# Logarithmic rinse tail from a flat distribution of desorption energies

## Premises and conventions

Metal ions sit on an alumina surface and leave it into flowing hot water. The model rests on these premises.

1. **Independent sites.** Each ion leaves its site by a first-order step. Its rate constant doesn't depend on the other ions.
2. **One prefactor.** An ion with desorption energy $E$ has the rate constant
$$k(E)=\nu\,e^{-E/k_BT},$$
with the same constant $\nu$ for every site. Here $E$ is the activation energy for passing from the site into the water.
3. **Flat start.** At $t=0$ the ions are spread evenly over $E_{\min}\le E\le E_{\max}$, with $E_{\min}>0$. The width is $W=E_{\max}-E_{\min}>0$.
4. **No return.** The water carries released ions away, and none readsorbs. Ions do not move between sites.
5. **Constant temperature.** $T$ is fixed during the rinse.

Notation:

- $\Gamma(t)$ is the number of adsorbed ions per area, and $\Gamma_0=\Gamma(0)$. It is treated as a continuous quantity.
- $\theta=\Gamma/\Gamma_0$ is the fraction left.
- $r=-d\theta/dt$ is the fractional release rate, and $J=\Gamma_0 r$ is the released flux.
- $s=k_BT/W$ is the thermal energy in units of the width.
- $\ln$ is the natural logarithm, and $\gamma$ is Euler's constant.

High energy means slow release, so the extreme rate constants are
$$k_{\max}=\nu e^{-E_{\min}/k_BT},\qquad k_{\min}=\nu e^{-E_{\max}/k_BT}.$$
Dividing them gives
$$\ln\frac{k_{\max}}{k_{\min}}=\frac{W}{k_BT}=\frac1s. \tag{1}$$

## From energies to coverage

Let $n(E,t)\,dE$ be the number of ions per area with energies between $E$ and $E+dE$. Premises 1 and 4 give, for each $E$ separately,
$$\frac{\partial n}{\partial t}=-k(E)\,n .$$
The flat start is $n(E,0)=\Gamma_0/W$. Integration in time yields
$$n(E,t)=\frac{\Gamma_0}{W}\,e^{-k(E)t}. \tag{2}$$
The coverage is the sum over energies:
$$\theta(t)=\frac1W\int_{E_{\min}}^{E_{\max}}e^{-k(E)t}\,dE. \tag{3}$$

Change the variable from $E$ to $k$. From $E=k_BT\ln(\nu/k)$,
$$dE=-k_BT\,\frac{dk}{k}.$$
The limits $E_{\min},E_{\max}$ become $k_{\max},k_{\min}$. The minus sign restores the ascending order:
$$\theta(t)=s\int_{k_{\min}}^{k_{\max}}\frac{e^{-kt}}{k}\,dk. \tag{4}$$
A flat distribution in energy is thus a distribution proportional to $1/k$ in rate constant, which is flat in $\ln k$.

For $x>0$ define the exponential integral
$$E_1(x)=\int_x^\infty\frac{e^{-u}}{u}\,du .$$
Put $u=kt$ in (4), so that $dk/k=du/u$. The integral runs from $k_{\min}t$ to $k_{\max}t$. It is the difference of two integrals that both run to infinity:
$$\boxed{\;\frac{\Gamma(t)}{\Gamma_0}=\frac{k_BT}{W}\Big[E_1(k_{\min}t)-E_1(k_{\max}t)\Big]\;}\qquad t>0. \tag{5}$$
No approximation has entered beyond the premises.

## Release rate

The fundamental theorem of calculus gives $dE_1(x)/dx=-e^{-x}/x$. By the chain rule, for constant $k$,
$$\frac{d}{dt}E_1(kt)=-k\,\frac{e^{-kt}}{kt}=-\frac{e^{-kt}}{t}.$$
Apply this to both terms of (5) and change the sign:
$$r(t)=\frac{s}{t}\Big[e^{-k_{\min}t}-e^{-k_{\max}t}\Big]. \tag{6}$$

**Start.** Expanding both exponentials to first order in $t$ gives $r(0^+)=s(k_{\max}-k_{\min})$. The average of $k$ over the flat distribution is
$$\frac1W\int_{E_{\min}}^{E_{\max}}k\,dE=s\int_{k_{\min}}^{k_{\max}}dk=s(k_{\max}-k_{\min}),$$
which is the same value, as first-order release requires.

**Upper bound.** The bracket in (6) lies between 0 and 1. Hence $0<r<s/t$ at every $t>0$. Integrating from $t$ to $mt$ with $m>1$ gives
$$\theta(t)-\theta(mt)<s\ln m. \tag{7}$$
Multiplying the rinse time by $m$ can never remove more than the fraction $s\ln m$ of the initial ions.

## Small arguments of the exponential integral

The logarithm comes from $E_1$ at small argument. Integrate by parts, with $1/u$ as the derivative of $\ln u$:
$$E_1(x)=-e^{-x}\ln x+\int_x^\infty e^{-u}\ln u\,du .$$
Add $\ln x$ to both sides:
$$E_1(x)+\ln x=(1-e^{-x})\ln x+\int_x^\infty e^{-u}\ln u\,du .$$
Let $x\to0^+$. Since $0<1-e^{-x}<x$ and $x\ln x\to0$, the first term vanishes. The second tends to a known integral, the derivative of the gamma function at argument 1:
$$\int_0^\infty e^{-u}\ln u\,du=-\gamma .$$
So $E_1(x)+\ln x\to-\gamma$.

For finite $x$, differentiate:
$$\frac{d}{dx}\big[E_1(x)+\ln x\big]=\frac{1-e^{-x}}{x}.$$
Integrate from 0 to $x$ with the limit just found:
$$E_1(x)=-\gamma-\ln x+D(x),\qquad D(x)=\int_0^x\frac{1-e^{-u}}{u}\,du. \tag{8}$$

Two bounds are needed.

- For $u>0$, $0<1-e^{-u}<u$. Therefore $0<D(x)<x$.
- For $u>x$, $1/u<1/x$. Therefore $0<E_1(x)<e^{-x}/x$.

**Check at the start.** Insert (8) in both terms of (5). The constants $\gamma$ and the $\ln t$ cancel:
$$\theta=s\Big[\ln\frac{k_{\max}}{k_{\min}}+D(k_{\min}t)-D(k_{\max}t)\Big].$$
As $t\to0^+$ both $D$ terms vanish, and (1) gives $\theta\to s\cdot(1/s)=1$.

## The logarithmic window

Use (8) for the slowest sites alone, and leave the term of the fastest sites as it is:
$$\theta(t)=\theta_L(t)+s\big[D(k_{\min}t)-E_1(k_{\max}t)\big],$$
$$\boxed{\;\theta_L(t)=-\frac{k_BT}{W}\big[\ln(k_{\min}t)+\gamma\big]\;} \tag{9}$$
With $\ln k_{\min}=\ln k_{\max}-1/s$ from (1), an equal form is
$$\theta_L(t)=1-\frac{k_BT}{W}\big[\ln(k_{\max}t)+\gamma\big]. \tag{10}$$
The two bounds on $D$ and $E_1$ enclose the error:
$$-\,s\,\frac{e^{-k_{\max}t}}{k_{\max}t}<\theta(t)-\theta_L(t)<s\,k_{\min}t. \tag{11}$$
Both ends tend to zero when $k_{\max}t\to\infty$ and $k_{\min}t\to0$. This is the meaning of
$$\frac1{k_{\max}}\ll t\ll\frac1{k_{\min}} .$$
In this window the coverage falls linearly in $\ln t$, with slope $-k_BT/W$. By (1) the window is wide if $W\gg k_BT$.

In the same window the bracket of (6) tends to 1, so
$$r(t)\simeq\frac{k_BT}{W}\frac1t,\qquad J(t)\simeq\Gamma_0\frac{k_BT}{W}\frac1t. \tag{12}$$

**A window with a stated tolerance.** The relative shortfall of the rate against $s/t$ is, from (6),
$$1-\frac{rt}{s}=\big(1-e^{-k_{\min}t}\big)+e^{-k_{\max}t}.$$
Choose a tolerance $0<\delta\le1/2$ and take
$$\frac{\ln(2/\delta)}{k_{\max}}\le t\le\frac{\delta}{2k_{\min}}. \tag{13}$$
The upper limit makes the first term less than $\delta/2$. The lower limit makes the second at most $\delta/2$. The shortfall is then below $\delta$.

The coverage error is controlled too. The right side of (11) is at most $s\delta/2$. The left side has magnitude at most $s\delta/[2\ln(2/\delta)]$. As $\ln(2/\delta)\ge\ln4>1$, this is also below $s\delta/2$. Hence $|\theta-\theta_L|<s\delta/2$ throughout (13).

The interval (13) exists if its lower limit doesn't exceed its upper limit. With (1) this condition reads
$$e^{W/k_BT}\ge\frac2\delta\ln\frac2\delta .$$

## Where the logarithmic slope is steepest

The slope against logarithmic time is
$$\frac{d\theta}{d\ln t}=t\frac{d\theta}{dt}=-s\big[e^{-k_{\min}t}-e^{-k_{\max}t}\big].$$
Its magnitude is largest where the derivative of the bracket vanishes:
$$k_{\min}e^{-k_{\min}t}=k_{\max}e^{-k_{\max}t}.$$
Take logarithms and solve for the time:
$$t_*=\frac{\ln(k_{\max}/k_{\min})}{k_{\max}-k_{\min}}. \tag{14}$$
The bracket is positive for $t>0$ and tends to zero at both $t\to0$ and $t\to\infty$. Its single stationary point is therefore its maximum. Even there the magnitude of the slope stays below $s$.

## The emptying front

Equation (2) shows which sites are still occupied. The survival factor at energy $E$ is
$$f(E,t)=\exp\!\big[-\nu t\,e^{-E/k_BT}\big].$$
It rises from near 0 at low energy to near 1 at high energy. With the scaled energy $y=E/k_BT-\ln(\nu t)$ it becomes
$$f=\exp(-e^{-y}).$$
Time enters only through the shift $\ln(\nu t)$. The front keeps its shape and moves to higher energy by $k_BT\ln m$ when the time grows by a factor $m$.

**Width.** Solving $f=p$ gives $y=-\ln(-\ln p)$. Between $p=1/10$ and $p=9/10$ the front spans
$$\Delta E=k_BT\,\ln\frac{\ln10}{\ln(10/9)}, \tag{15}$$
which is 3.08 $k_BT$ at every time.

**Position.** Replace the smooth front by a sharp step that leaves the same number of ions. For an upper limit $Y$, the substitution $u=e^{-y}$ gives
$$\int_{-\infty}^{Y}\exp(-e^{-y})\,dy=E_1(e^{-Y})=Y-\gamma+D(e^{-Y}).$$
As $Y\to\infty$ the last term vanishes. A step at $y=\gamma$ has the area $Y-\gamma$, so the equivalent step lies at
$$E_f(t)=k_BT\big[\ln(\nu t)+\gamma\big]. \tag{16}$$
Sites below $E_f$ count as empty and sites above it as full. The filled fraction of the band is
$$\theta_L=\frac{E_{\max}-E_f(t)}{W}. \tag{17}$$
Inserting $\ln(k_{\min}t)=\ln(\nu t)-E_{\max}/k_BT$ in (9) gives the same expression. The logarithmic law is thus a front that moves as $\ln t$ through a constant density of ions.

## Consequences for the rinse

**Equal factors in time.** In the window, (9) gives
$$\theta_L(t)-\theta_L(mt)=s\ln m .$$
Each tenfold extension of the rinse removes the same fraction $s\ln10$ of the initial ions.

**Time to a target.** Set $\theta_L=\theta_t$ in (9) and solve:
$$t_L=\frac{e^{-\gamma}}{k_{\min}}\,e^{-\theta_tW/k_BT}. \tag{18}$$
Lowering the target by $\Delta\theta$ multiplies the time by $e^{W\Delta\theta/k_BT}$. This holds while the time stays in the window.

**Mean residence time.** The fraction released between $t$ and $t+dt$ is $r\,dt$. The mean time at which an ion leaves is therefore
$$\tau=\int_0^\infty t\,r\,dt=s\int_0^\infty\big(e^{-k_{\min}t}-e^{-k_{\max}t}\big)dt=s\Big(\frac1{k_{\min}}-\frac1{k_{\max}}\Big). \tag{19}$$
For $k_{\max}\gg k_{\min}$ it is set by the slowest sites.

**End of the tail.** Dropping the second exponential in (6) leaves the upper bound
$$r(t)<\frac{s}{t}e^{-k_{\min}t}.$$
For $t\gg1/k_{\min}$ the release is cut off exponentially. The $1/t$ tail ends when the front reaches the top of the energy band.

**Change of temperature.** Compare two rinses at temperatures $T_a$ and $T_b$, each from the same flat start. Let $\nu$, $E_{\min}$ and $E_{\max}$ be independent of temperature, and let both times lie in their own windows. By (17), equal coverage means equal $E_f$:
$$T_a\big[\ln(\nu t_a)+\gamma\big]=T_b\big[\ln(\nu t_b)+\gamma\big].$$
Solving for the second time gives
$$t_b=\frac{e^{-\gamma}}{\nu}\big(e^{\gamma}\nu t_a\big)^{T_a/T_b}. \tag{20}$$
If $e^\gamma\nu t_a>1$ and $T_b<T_a$, the exponent exceeds 1 and the colder rinse takes longer.

## Numerical illustration: metal ions on alumina in a hot rinse

The rinse runs at 60 °C, so $T=$ 333.15 K and $k_BT=$ 28.7 meV. The surface is a model alumina surface with these assumed parameters:

- prefactor $\nu=$ 10¹³ s⁻¹;
- energy limits $E_{\min}=$ 0.75 eV and $E_{\max}=$ 1.15 eV;
- initial coverage $\Gamma_0=$ 10¹² cm⁻².

All results below belong to this model.

**Scales.** The width is $W=$ 0.400 eV, and $s=k_BT/W=$ 0.0718. The extreme rate constants are $k_{\max}=$ 45.1 s⁻¹ and $k_{\min}=$ 4.01 × 10⁻⁵ s⁻¹. Their inverses are 0.0222 s and 2.49 × 10⁴ s.

**Window.** For a tolerance $\delta=$ 0.05, (13) gives the range from 0.0818 s to 623 s. The three rinse times in the table lie inside it.

| Rinse time (s) | $\theta$ from (5) | $\theta_L$ from (9) | $J$ from (6) (cm⁻² s⁻¹) | $\Gamma_0s/t$ (cm⁻² s⁻¹) |
|---|---|---|---|---|
| 6 | 0.5566 | 0.5566 | 1.20 × 10¹⁰ | 1.20 × 10¹⁰ |
| 60 | 0.3915 | 0.3913 | 1.19 × 10⁹ | 1.20 × 10⁹ |
| 600 | 0.2278 | 0.2261 | 1.17 × 10⁸ | 1.20 × 10⁸ |

Each row has ten times the rinse time of the row above. The logarithmic law takes off $s\ln10=$ 0.165 of the initial ions per step, while the flux $\Gamma_0s/t$ drops tenfold.

The full coverage (5) runs along the straight line of the logarithmic law (9) between the two marked times, then bends away from it outside, towards 1 at short times and towards 0 at long times. Both are plotted against rinse time on a logarithmic axis, at 60 °C with $\nu=$ 10¹³ s⁻¹, $E_{\min}=$ 0.75 eV and $E_{\max}=$ 1.15 eV. The marked times are the limits of (13) for $\delta=$ 0.05.

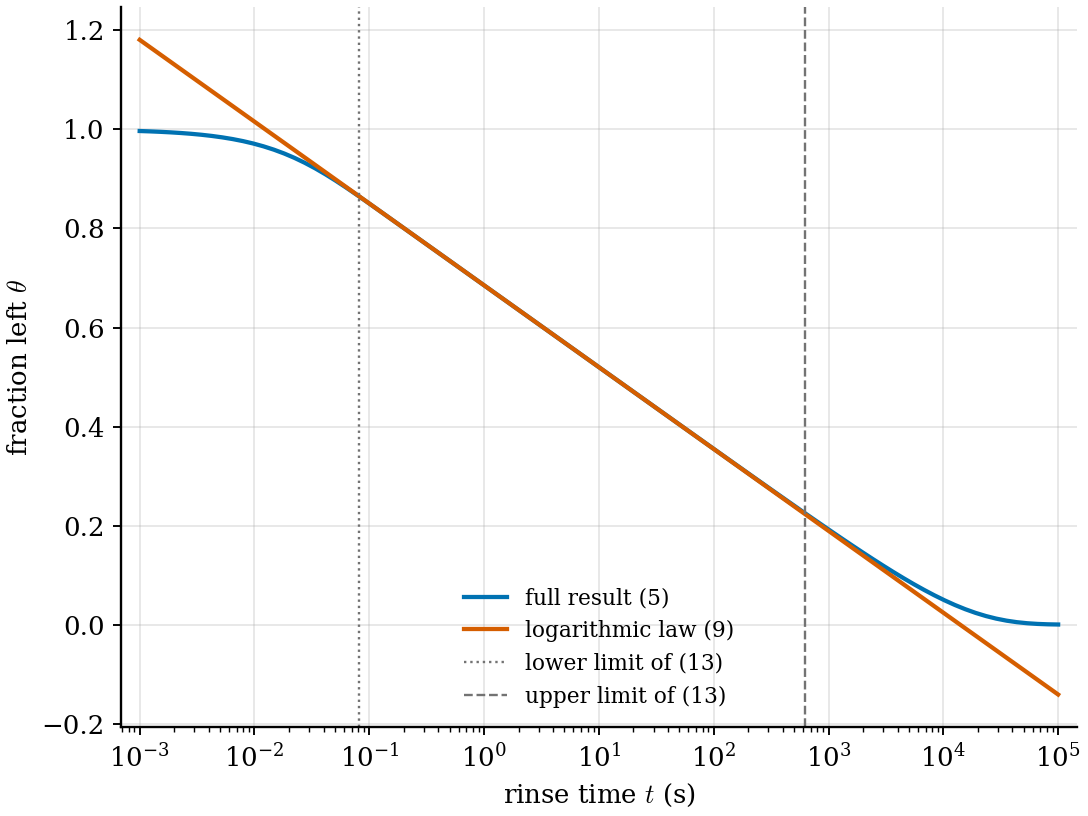

**Target.** Let the rinse end at $\theta_t=$ 0.25. Formula (18) gives 430 s. Solving (5) numerically gives 437 s. The mean residence time (19) is 1790 s, which exceeds both because the slowest sites weigh most in the mean.

**Colder rinse.** At 25 °C, with the same assumed $\nu$ and energies, (20) gives the time that matches 60 s of hot rinsing. It is 3490 s, longer by a factor of 58.1. Evaluating (5) at the colder temperature and this time gives $\theta=$ 0.3914, against 0.3915 for the hot rinse.